Ballistic current–voltage law of a nondegenerate sheet channel

Problem

Electrons cross the channel of a silicon-on-insulator nFET without scattering. The gate holds the sheet charge at the top of the source–drain barrier at a fixed magnitude Q, and the electrons there are nondegenerate.

(a) Show from the collisionless Boltzmann equation that the drain current per unit width is

I/W = Q v_T (1 − e^(−u))/(1 + e^(−u)),  with u = qV_D/kT and v_T = √(2kT/(πm)),   (1)

where m is the transport mass.
(b) Derive (1) again by counting quantum scattering states.
(c) State what each route assumes.
(d) Find the limits of (1) and evaluate it for a model channel at 400 K.

Conventions and common premises

The sheet lies in the x–y plane and has width W along y. The x axis points from source to drain. The elementary charge is q > 0, k is Boltzmann's constant and h = 2πħ. The voltage V_D ≥ 0 is that of the drain reservoir relative to the source reservoir. The current I is the conventional current entering the drain terminal, so it equals q times the net number of electrons passing from source to drain per unit time.

P1. The electrons occupy one parabolic subband with degeneracy g = 2g_v, where 2 counts spin and g_v counts valleys with the same masses and orientation. Their energy is

H = U(x) + p_x²/(2m) + p_y²/(2m_y).   (2)

The subband edge U(x) is independent of y and of time, is constant inside each contact, and takes its greatest value U₀ at x = 0, the barrier top.

P2. Between the contacts the electrons move independently in U(x), without collisions.

P3. Each contact absorbs the electrons that reach it and emits electrons with an equilibrium distribution at the common temperature T:

f_S(E) = 1/(1 + exp[(E − μ_S)/kT]),  f_D(E) = 1/(1 + exp[(E − μ_D)/kT]),  μ_D = μ_S − qV_D.   (3)

P4. The barrier top is nondegenerate: e^η ≪ 1, where η = (μ_S − U₀)/kT.

P5. The gate sets U₀ so that Q, which is q times the electron sheet density at x = 0, keeps the same value at each V_D.

The abbreviations a = e^η and b = e^(−u) are used below.

(a) Route A: trajectories in phase space

Step A1. The kinetic equation.

Let f(x, p_x, p_y) be the occupation of a state. There are g/h² states per unit area and per unit area of momentum space. Hamilton's equations for (2) give dx/dt = p_x/m, dp_x/dt = −dU/dx and dp_y/dt = 0. In the steady state without collisions,

(p_x/m) ∂f/∂x − (dU/dx) ∂f/∂p_x = 0.   (4)

The left side is the rate of change of f along a trajectory. Hence f is constant on each trajectory, as is H. Integrating (4) over momentum removes the second term, because f vanishes at large |p_x|, and shows that the net particle flux is independent of x. The terminal current may therefore be evaluated at x = 0.

Step A2. The distribution at the barrier top.

Take an electron at x = 0 with momentum p_x = p₀ ≠ 0. Conservation of H and p_y gives, at any other point of its path,

p_x²/(2m) = p₀²/(2m) + U₀ − U(x) > 0.

So p_x cannot change sign. Traced backward in time, an electron with p₀ > 0 came from the source and carries the occupation f_S(H). One with p₀ < 0 came from the drain and carries f_D(H). The line p₀ = 0 has no weight in the integrals that follow.

At x = 0 the energy satisfies H ≥ U₀, so exp[(μ_S − H)/kT] ≤ a. By P4 both Fermi functions may be replaced by their Boltzmann forms. With the kinetic energy ε = p_x²/(2m) + p_y²/(2m_y),

f = a exp(−ε/kT) for p_x > 0,  f = ab exp(−ε/kT) for p_x < 0.   (5)

The distribution consists of two half-Maxwellians of the same shape, with weights in the ratio 1 : b.

Step A3. The charge.

Three Gaussian integrals are needed:

∫ exp[−p_x²/(2mkT)] dp_x = ½√(2πmkT), from 0 to ∞,
∫ (p_x/m) exp[−p_x²/(2mkT)] dp_x = kT, from 0 to ∞,
∫ exp[−p_y²/(2m_y kT)] dp_y = √(2πm_y kT), from −∞ to ∞.   (6)

The first and third give the sheet densities of forward and backward movers:

n₊ = (N/2) a,  n₋ = (N/2) ab,  N = g √(m m_y) kT/(2πħ²).   (7)

Both groups add to the charge, so

Q = q(n₊ + n₋) = q n₊ (1 + b).   (8)

Step A4. The current.

The second and third integrals of (6) give the forward particle flux per unit width:

Φ₊ = (g/h²) a kT √(2πm_y kT).

The backward flux has magnitude Φ₋ = bΦ₊. In the ratio of flux to density the p_y integral cancels:

Φ₊/n₊ = Φ₋/n₋ = kT/[½√(2πmkT)] = √(2kT/(πm)) = v_T.   (9)

Thus v_T is the mean of |p_x|/m over either half of the distribution. The two fluxes are opposed, so

I/W = q(Φ₊ − Φ₋) = q n₊ v_T (1 − b).   (10)

Step A5. Elimination of the barrier height.

The unknown U₀ enters (8) and (10) through n₊. Equation (8) gives q n₊ = Q/(1 + b). Inserting this in (10) yields

I/W = Q v_T (1 − b)/(1 + b),

which is (1).

(b) Route B: quantum scattering states

This route starts again from P1–P5 and uses no result of part (a). It keeps Fermi statistics until the last step, and it needs three further premises.

B1. The wave functions are periodic across the width, and W is large enough for sums over transverse modes to be replaced by integrals.

B2. The edge U(x) equals U₀ on a flat stretch around x = 0. A wave with enough energy to propagate there enters and leaves the stretch without reflection. A wave with less energy contributes neither current nor density at x = 0.

B3. The contacts fill the scattering states incoherently: those incident from the source with f_S, and those incident from the drain with f_D.

Step B1. Modes.

The Schrödinger equation for (2) separates. The transverse factor is exp(iκ_y y), with κ_y = 2πj/W and j an integer. On the flat stretch, mode j has the threshold E_j and, at energy E > E_j, the group velocity v_j:

E_j = U₀ + ħ²κ_y²/(2m_y),  v_j = √(2(E − E_j)/m).   (11)

Step B2. Current and density of one state.

A wave exp(iκx)/√(2π) is normalised to δ(κ − κ′). Since dE = ħv dκ, the wave normalised to δ(E − E′) is exp(iκx)/√(hv). Give the incident wave in the contact this normalisation, with the contact's value of v. Its probability current is v × 1/(hv) = 1/h per unit energy, whatever the velocity.

Probability current is conserved. By B2 the state on the flat stretch is a single travelling wave, which carries the same current 1/h at the velocity v_j. Its probability density per unit area and unit energy is therefore

|ψ|² = 1/(h v_j W).   (12)

Step B3. Summing the currents.

By B3 the currents of the states add without cross terms. Each open mode carries 1/h toward the drain with occupation f_S, and 1/h toward the source with occupation f_D. This gives the Landauer formula

I = (q/h) ∫ M(E) [f_S(E) − f_D(E)] dE, from U₀ to ∞,   (13)

where M(E) is g times the number of modes with E_j < E. Put ε = E − U₀. The open modes have |κ_y| < κ_m, where κ_m = √(2m_y ε)/ħ, and their spacing is 2π/W. Hence

M = gWκ_m/π = gW √(2m_y ε)/(πħ).   (14)

Step B4. Summing the densities.

Let D be the density of states per unit area at x = 0 that is fed by one contact. It is g times the sum of (12) over the open modes. From (11), v_j = ħ√(κ_m² − κ_y²)/√(m m_y). Replacing the sum by (W/2π) ∫ dκ_y, taken from −κ_m to κ_m, gives

D = [g √(m m_y)/(2πhħ)] ∫ dκ_y/√(κ_m² − κ_y²) = g √(m m_y)/(4πħ²),   (15)

because the integral equals π. The result is independent of energy, and the charge is Q = qD ∫ (f_S + f_D) dE, from U₀ to ∞.

Step B5. The energy integrals.

Define the Fermi–Dirac integrals

F_s(η) = [1/Γ(s + 1)] ∫ z^s dz/(1 + e^(z − η)), from 0 to ∞.

Substitute z = ε/kT and use Γ(3/2) = √π/2. Equations (13) and (14) become

I/W = [qg √(2πm_y) (kT)^(3/2)/(4π²ħ²)] [F_½(η) − F_½(η − u)],   (16)

and the charge becomes

Q = [qg √(m m_y) kT/(4πħ²)] [F₀(η) + F₀(η − u)].   (17)

The prefactor of (16) divided by that of (17) is √(2πkT/m)/π = √(2kT/(πm)) = v_T. Therefore

I/W = Q v_T [F_½(η) − F_½(η − u)]/[F₀(η) + F₀(η − u)].   (18)

Step B6. The nondegenerate limit.

For η < 0, expand the Fermi function as a geometric series in e^(η − z) and integrate term by term:

F_s(η) = a − a²/2^(s+1) + a³/3^(s+1) − …   (19)

The series for F_s(η − u) has ab in place of a. By P4 the first terms are kept. The numerator of the fraction in (18) becomes a(1 − b) and the denominator a(1 + b). The factor a cancels, leaving

I/W = Q v_T (1 − b)/(1 + b),

which is again (1).

(c) What each route assumes

Route A alone.

The motion in the plane is classical: an electron has a definite position and momentum, and momentum is continuous. Passage above the barrier without reflection is then a consequence of the equations of motion, as Step A2 shows. No flat stretch is needed, and U(x) may have any smooth shape allowed by P1. Planck's constant enters through the state density g/h², which cancels between (8) and (10).

Route B alone.

The motion is quantum mechanical, so passage without reflection above threshold and the absence of tunnelling below it have to be assumed. That is premise B2. It is used twice: for the current 1/h of each open mode in (13), and for the single travelling wave behind the density (12). Premise B3 removes interference between the waves from the two contacts.

The large width in B1 is needed for (14)–(18), but it can be dropped in the nondegenerate limit. Put a_j = exp[(μ_S − E_j)/kT] and integrate over energy within one mode, using Boltzmann occupations. The mode's current I_j and its charge per unit length λ_j are

I_j = (gq/h) kT a_j (1 − b),
λ_j = (gq/h) √(πmkT/2) a_j (1 + b).

Their ratio is v_T (1 − b)/(1 + b) for each j. Since I = ΣI_j and QW = Σλ_j, equation (1) holds for discrete modes as well.

Both routes: the band (P1).

The parabolic form (2) fixes v_T, and it also defines the transport mass. Let a valley have principal masses m₁ and m₂, with the first principal axis at an angle θ to x. Its kinetic energy is ½(w_xx p_x² + 2w_xy p_x p_y + w_yy p_y²), where w is the inverse mass tensor, with determinant 1/(m₁m₂). Completing the square restores the form (2), with p_x replaced by p_x + m w_xy p_y and with

1/m = w_xx = cos²θ/m₁ + sin²θ/m₂,  m_y = m₁m₂/m.

Since p_y is conserved, this replacement is a constant shift of momentum on each trajectory in route A and a phase factor on each mode in route B. Both derivations carry over. The mass in v_T is thus 1/w_xx, while the density-of-states mass √(m m_y) = √(m₁m₂) cancels from (1).

Both routes: no collisions and ideal contacts (P2, P3).

These premises assign μ_S to the forward states and μ_D to the backward states at the barrier top. Together with P4 they give the weight ratio b, and with it the whole dependence of (1) on V_D.

Both routes: nondegeneracy (P4).

Route A uses P4 at the start, in (5), and route B at the end, in (19). The premise concerns μ_S − U₀, so it places no condition on the degeneracy inside the contacts.

Route B also gives the first correction. Keeping two terms of (19), the numerator in (18) is a(1 − b)[1 − a(1 + b)/2^(3/2)] and the denominator is a(1 + b)[1 − a(1 + b²)/(2(1 + b))]. Define the filling ν = Q/(qN), with N from (7). The prefactor in (17) equals qN/2, so to leading order a = 2ν/(1 + b). Then (18) equals (1) multiplied by 1 + δ, where to first order in ν

δ = ν [(1 + b²)/(1 + b)² − 1/√2].   (20)

The fraction in the bracket has the derivative 2(b − 1)/(1 + b)³ with respect to b, so it rises steadily from 1/2 to 1 as b falls from 1 to 0. Hence δ runs from ν(1/2 − 1/√2) at small V_D to ν(1 − 1/√2) in saturation. Because a ≤ 2ν at this order, P4 holds over the whole curve when 2ν ≪ 1.

Both routes: gate control (P5).

Neither route solves Poisson's equation. Each gives a relation between I and the charge Q present at the same bias, and P5 turns that relation into a current–voltage curve with a constant prefactor. Solving (7) and (8) for η shows what the gate has to do at fixed μ_S:

U₀(V_D) − U₀(0) = −kT ln[2/(1 + b)].   (21)

As the drain stops supplying backward movers, the barrier falls by up to kT ln 2, and the forward density doubles to keep Q fixed. If U₀ were held fixed instead, n₊ would be constant, the current (10) would vary as 1 − b, and Q would fall to half its zero-bias value.

(d) Limits and numerical values

Equation (1) can be written I/W = Q v_T tanh(u/2). It contains no channel length. For u ≪ 1, tanh(u/2) tends to u/2, and the channel has the conductance per unit width

G/W = qQv_T/(2kT).   (22)

For u ≫ 1 the backward flux vanishes and the current saturates at

I_sat/W = Q v_T.   (23)

The current reaches 9/10 of this value when b = 1/19, that is at V_D = (kT/q) ln 19, independently of Q and m.

Model the silicon-on-insulator channel as one subband with an assumed valley degeneracy g_v = 2 and assumed masses m = m_y = 0.2 m_e, where m_e is the free-electron mass. The values below belong to this model. Take T = 400 K and Q/q = 3.0 × 10¹¹ cm⁻². Then:

kT/q = 34.5 mV
Q = 4.81 × 10⁻⁸ C/cm²
N = 5.76 × 10¹² cm⁻², so ν = 0.0521
v_T = 1.39 × 10⁷ cm/s
G/W = 969 S/m
I_sat/W = 66.8 A/m (1 A/m is 1 µA/µm)
V_D at 9/10 of saturation = 101 mV
Barrier lowering in saturation, kT ln 2 = 23.9 meV

To check P4, evaluate (18) at the same Q. Since F₀(η) = ln(1 + e^η), equation (17) reads (1 + a)(1 + ab) = e^(2ν). With r = e^(2ν) − 1, its positive root is

a = 2r/[1 + b + √((1 + b)² + 4br)],

and η = ln a is inserted in (18). In the table, the difference is the current from (18) divided by that from (1), minus 1.

V_D (mV) ; I/W from (1) (A/m) ; I/W from (18) (A/m) ; difference (%) ; δ from (20) (%)
10 ; 9.62 ; 9.52 ; -1.02 ; -1.02
50 ; 41.41 ; 41.37 ; -0.10 ; -0.08
100 ; 59.81 ; 60.41 ; 1.00 ; 1.01
400 ; 66.77 ; 67.79 ; 1.53 ; 1.53

At each listed bias the nondegenerate law (1) agrees with the Fermi–Dirac form (18) to within 2 %. It lies above (18) at the lowest bias and below it at the highest, as the sign of (20) requires.

The nondegenerate law (1) is compared in the figure with its limits (22) and (23) and with the four tabulated values of (18), for the model channel at T = 400 K and Q/q = 3.0 × 10¹¹ cm⁻². The current rises with the slope G/W = 969 S/m, reaches 9/10 of saturation at the marked voltage of 101 mV, and levels off at 66.8 A/m. The Fermi–Dirac points stay close to the curve in the linear region, through the bend and in saturation.

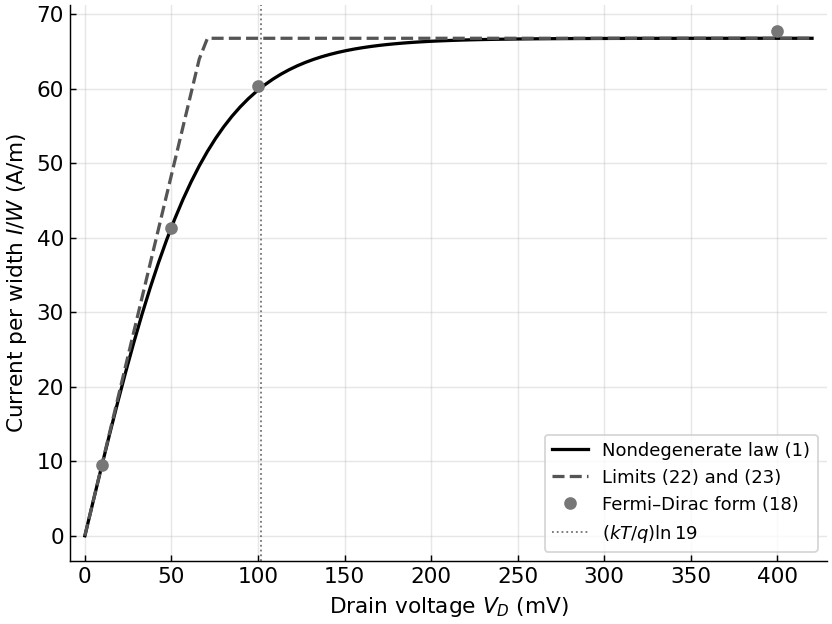

